Dear colleague,

A sealed chamber in which xenon difluoride etches silicon to SiF$_4$ ends at 3/2 of its starting pressure. More generally, the pressure ratio counts the fluorine atoms per product molecule:

$$R=\frac{P_{\rm end}}{P_{\rm start}}=1+\frac{2}{f}.$$

Here $f$ is the mean number of F atoms per gaseous fluoride molecule, averaged over molecules and leaving out XeF$_2$ itself. Below I derive the rule, then relax its premises one at a time to find the parameter that spoils each and the value at which it does so.

## Premises and the count

The gases are ideal, the gas volume $V$ is fixed, and all XeF$_2$ starts as vapour. Xenon and the fluorides released stay in the gas. The rule itself further requires equal start and end temperatures, complete consumption of XeF$_2$, no fluorine left on surfaces and no other gas.

To see what each of these last four does, let the chamber start with $N_0$ molecules of XeF$_2$ at partial pressure $P_0$ and temperature $T$, so that $N_0=P_0V/k_BT$. Add $bN_0$ molecules of an inert gas. Let a fraction $x$ of the XeF$_2$ be consumed, and let $uN_0$ fluorine atoms stay on the surface. If $gN_0$ fluoride molecules are released, fluorine conservation gives

$$2x=u+fg .$$

Each XeF$_2$ consumed frees one Xe, so these two species together still number $N_0$. The total is therefore $N_0(1+b+g)$. With an end temperature $\theta T$,

$$R=\theta\left[1+\frac{2x-u}{(1+b)f}\right]. \tag{1}$$

Setting $\theta=x=1$ and $u=b=0$ returns the rule. For silicon the reaction is

$$2\,{\rm XeF_2}+{\rm Si}\rightarrow 2\,{\rm Xe}+{\rm SiF_4},$$

so $f=4$: two gas molecules become three.

## What dimensional analysis allows

In the ideal case $P_{\rm end}$ can depend on $P_0$, $V$, $k_BT$ and $f$. The dimensionless quantities are $R$, $f$ and $N_0=P_0V/k_BT$. Dimensions alone do not remove $N_0$. Replication does: join $m$ identical chambers and take out the partitions. Every pressure stays the same while $N_0$ becomes $mN_0$. Thus $R$ is equal at any two amounts in a rational ratio, and by continuity it does not depend on $N_0$. What remains is $R=R(f)$, and the count supplies the function.

Further physics brings further groups. A surface of area $A$ that holds $\sigma$ fluorine atoms per area adds

$$\Lambda=\frac{\sigma A}{N_0}=\frac{\sigma A k_BT}{P_0V}.$$

A finite waiting time $t$ adds $s=t/\tau$, with $\tau$ derived below. A finite supply of $N_{\rm Si}$ silicon atoms adds $q=N_{\rm Si}/N_0$. The ratios $b$ and $\theta$ complete the list.

For numbers, take $P_0$ = 100 Pa, $V$ = 2000 cm³, $T$ = 300 K, and a silicon film of mass 0.1 g with exposed area 50 cm² on an inert carrier. The ideal end pressure is 150 Pa.

## The fluorine number $f$

Every fluoride molecule contains at least one F atom, so $f\ge1$ and the ideal ratio cannot exceed 3. The two forms

$$R=\frac{2}{f}\left(1+\frac f2\right)=1+\frac2f$$

show the two sides. For $f<2$ the fluorides outnumber the xenon; for $f>2$ the xenon outnumbers them. The crossover is at $f=2$, and SiF$_4$ lies on the xenon-rich side. As $f$ grows, $R$ tends to 1 with leading correction $2/f$.

Near SiF$_4$, write $f=4+d$. Then $R\simeq 3/2-d/8$. Read backwards, an error $\Delta R$ shifts the inferred fluorine number by

$$\Delta f\simeq-\frac{f^2}{2}\Delta R=-8\,\Delta R .$$

The quadratic factor means that fluorine-rich products demand a better pressure ratio for the same error in $f$.

From here on, let $f_{\rm app}=2/(R-1)$ be the value you would infer by applying the ideal rule to a non-ideal run.

## Inert gas: the group $b$

With all else ideal, equation (1) gives

$$R-1=\frac{2}{f(1+b)},\qquad f_{\rm app}=f(1+b).$$

For small $b$ the rise is $(2/f)(1-b)$; for large $b$ it is $(2/fb)(1-1/b)$. At the crossover $b=1$ the relative rise is halved. The absolute rise, $2P_0/f$, does not contain $b$. If you know $P_0$ separately, divide the absolute rise by $P_0$ and the inert gas drops out.

## Fluorine held by the surface: the group $\Lambda$

Suppose the initially bare silicon keeps the first $\sigma A$ fluorine atoms and releases SiF$_4$ only after that, with $A$ constant. While the layer fills, each XeF$_2$ is replaced by one Xe and the pressure stands still. After complete consumption, for $\Lambda<2$,

$$R=1+\frac{2-\Lambda}{f},\qquad f_{\rm app}=\frac{f}{1-\Lambda/2}\simeq f\left(1+\frac{\Lambda}{2}\right).$$

The rise is halved at $\Lambda=1$ and gone at $\Lambda=2$. For larger $\Lambda$ the layer takes all the fluorine and $R=1$. In terms of pressure, the cutoff is

$$P_*=\frac{\sigma A k_BT}{2V},\qquad P_{\rm end}=\left(1+\frac2f\right)P_0-\frac2f P_*\quad(P_0>P_*).$$

High pressure and large volume favour the ideal rule; large area works against it. With an assumed $\sigma$ = 10¹⁵ cm$^{-2}$, the model gives $\Lambda$ = 0.00104 and $P_*$ = 0.0518 Pa.

The last equation also suggests a measurement. Make two runs with different $P_0$, both above $P_*$ and both starting from the same bare area. The slope of $P_{\rm end}$ against $P_0$ is $1+2/f$, whatever the value of $\sigma$.

## Waiting time: the group $s$

Let the gas stay uniform and Maxwellian, and let each XeF$_2$ molecule that strikes the silicon react with probability $\epsilon$, the same on bare and covered silicon. The collision flux is $n\bar v/4$, where $n$ is the XeF$_2$ number density, $\bar v=\sqrt{8k_BT/\pi m}$ and $m$ is the XeF$_2$ mass. Hence

$$\frac{dn}{dt}=-\frac{n}{\tau},\qquad \tau=\frac{4V}{\epsilon\bar vA},\qquad x=1-e^{-t/\tau}.$$

If products leave promptly, the rise begins when $2x=\Lambda$, that is, at

$$t_d=-\tau\ln\left(1-\frac\Lambda2\right)\simeq\frac{\tau\Lambda}{2}=\frac{2\sigma k_BT}{\epsilon\bar vP_0}.$$

To leading order this delay contains neither $A$ nor $V$. Substituting $2e^{-t_d/\tau}=2-\Lambda$ into $2x-\Lambda$ gives, for $t>t_d$,

$$R=1+\frac{2-\Lambda}{f}\left[1-e^{-(t-t_d)/\tau}\right].$$

Surface uptake therefore delays and shrinks the curve without changing its time constant. With $s'=(t-t_d)/\tau$, the bracket is $s'-s'^2/2$ at early times and $1-e^{-s'}$ at late times. The initial tangent meets the plateau at $s'=1$, which marks the crossover.

For an assumed $\epsilon$ = 0.001 and a molecular mass of 169.29 amu, $\tau$ = 8.26 s and $t_d$ = 4.28 ms. The unconsumed fraction $\eta=e^{-t/\tau}$ falls to 0.01 after 38.0 s. Without surface uptake, stopping there gives $f_{\rm app}=f/(1-\eta)\simeq f(1+\eta)$. Changing $P_0$ leaves $\tau$ alone; doubling $V/A$ doubles it.

## Temperature: the ratio $\theta$

Let $\theta=1+\delta$, with everything else ideal. Then

$$R=\theta\left(1+\frac2f\right),\qquad f_{\rm app}=\frac{f}{1+(1+f/2)\delta}.$$

For SiF$_4$ this is $4/(1+3\delta)\simeq4(1-3\delta)$: a small relative temperature error is tripled. The crossovers lie at $\delta=\pm1/3$. On the hot side $f_{\rm app}$ is halved. On the cold side cooling cancels the chemical rise, $R=1$, and $f_{\rm app}$ diverges.

Far on the hot side, $f_{\rm app}\simeq(4/3\theta)(1+2/3\theta)$. For $\theta\to0$ within the ideal-gas model, $f_{\rm app}\simeq-2(1+3\theta/2)$, a negative number that cannot be a fluorine count. If your gas ends at 303 K instead of 300 K, pure SiF$_4$ reads as $f_{\rm app}$ = 3.88.

## Silicon supply: the group $q$

Each silicon atom consumes two XeF$_2$ molecules. Without surface retention, and given unlimited time, $x=\min(2q,1)$ and

$$R=1+\min\left(q,\tfrac12\right).$$

For $q<1/2$ silicon runs out first, and the rise measures the silicon supply. For $q>1/2$ XeF$_2$ runs out first, and the rise measures $f$. Within this count both branches are free of corrections up to the corner at $q=1/2$. With a silicon atomic mass of 28.085 amu, the corner corresponds to a film mass of 1.13 mg. Your film is heavier, so it is on the XeF$_2$-limited side.

## Where the crossovers lie

| Group | Ideal limit | Crossover | Value here |
|---|---|---|---|
| $b$ | $b\to0$ | 1 | 0.00500 |
| $\Lambda$ | $\Lambda\to0$ | 1 | 0.00104 |
| $s'$ | $s'\to\infty$ | 1 | set by waiting time |
| $\delta$ | $\delta\to0$ | $\pm1/3$ | 0.0100 |
| $q$ | $q>1/2$ | 1/2 | 44.4 |

The value of $b$ assumes an inert-gas pressure of 0.5 Pa, and $\delta$ is for the warmer end temperature above.

## All small errors together

With silicon in excess and the surface layer full, put $x=1-\eta$ and $u=\Lambda$ in equation (1). Expanding to first order in $b$, $\Lambda$, $\eta$ and $\delta$ gives

$$\frac{f_{\rm app}}{f}\simeq1+b+\frac\Lambda2+\eta-\left(1+\frac f2\right)\delta .$$

Inert gas, surface uptake and impatience all make the product look richer in fluorine. Warming makes it look poorer. For the values above, with $\eta$ = 0.01, the linear formula gives $f_{\rm app}$ = 3.942 and equation (1) gives 3.943. The thermal term is the largest of the four, so temperature control is the first thing to improve in this model run. Next, wait longer: the remaining XeF$_2$ contributes more than the inert gas or the surface layer.

The first-order expansion of equation (1) gives each error its own slope, and the plot shows these slopes as the starts of the full curves for SiF$_4$, with one group varied at a time and the other three held at zero. At equal size, warming lowers $f_{\rm app}$ by more than any of the other three raises it, and surface uptake has the weakest effect.

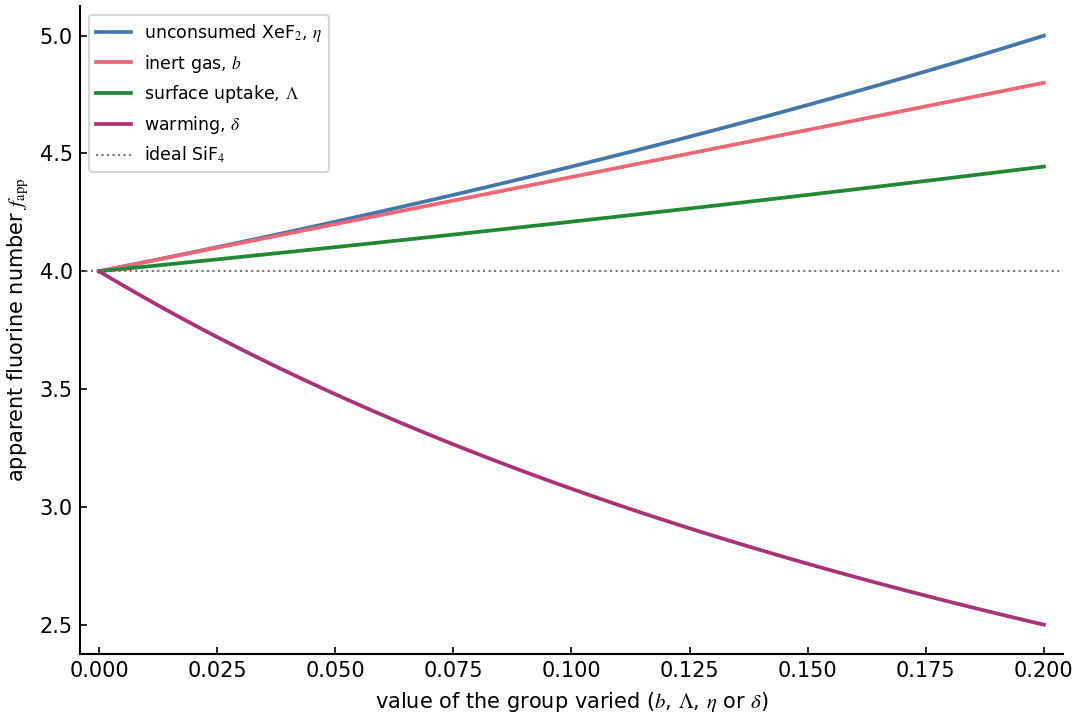

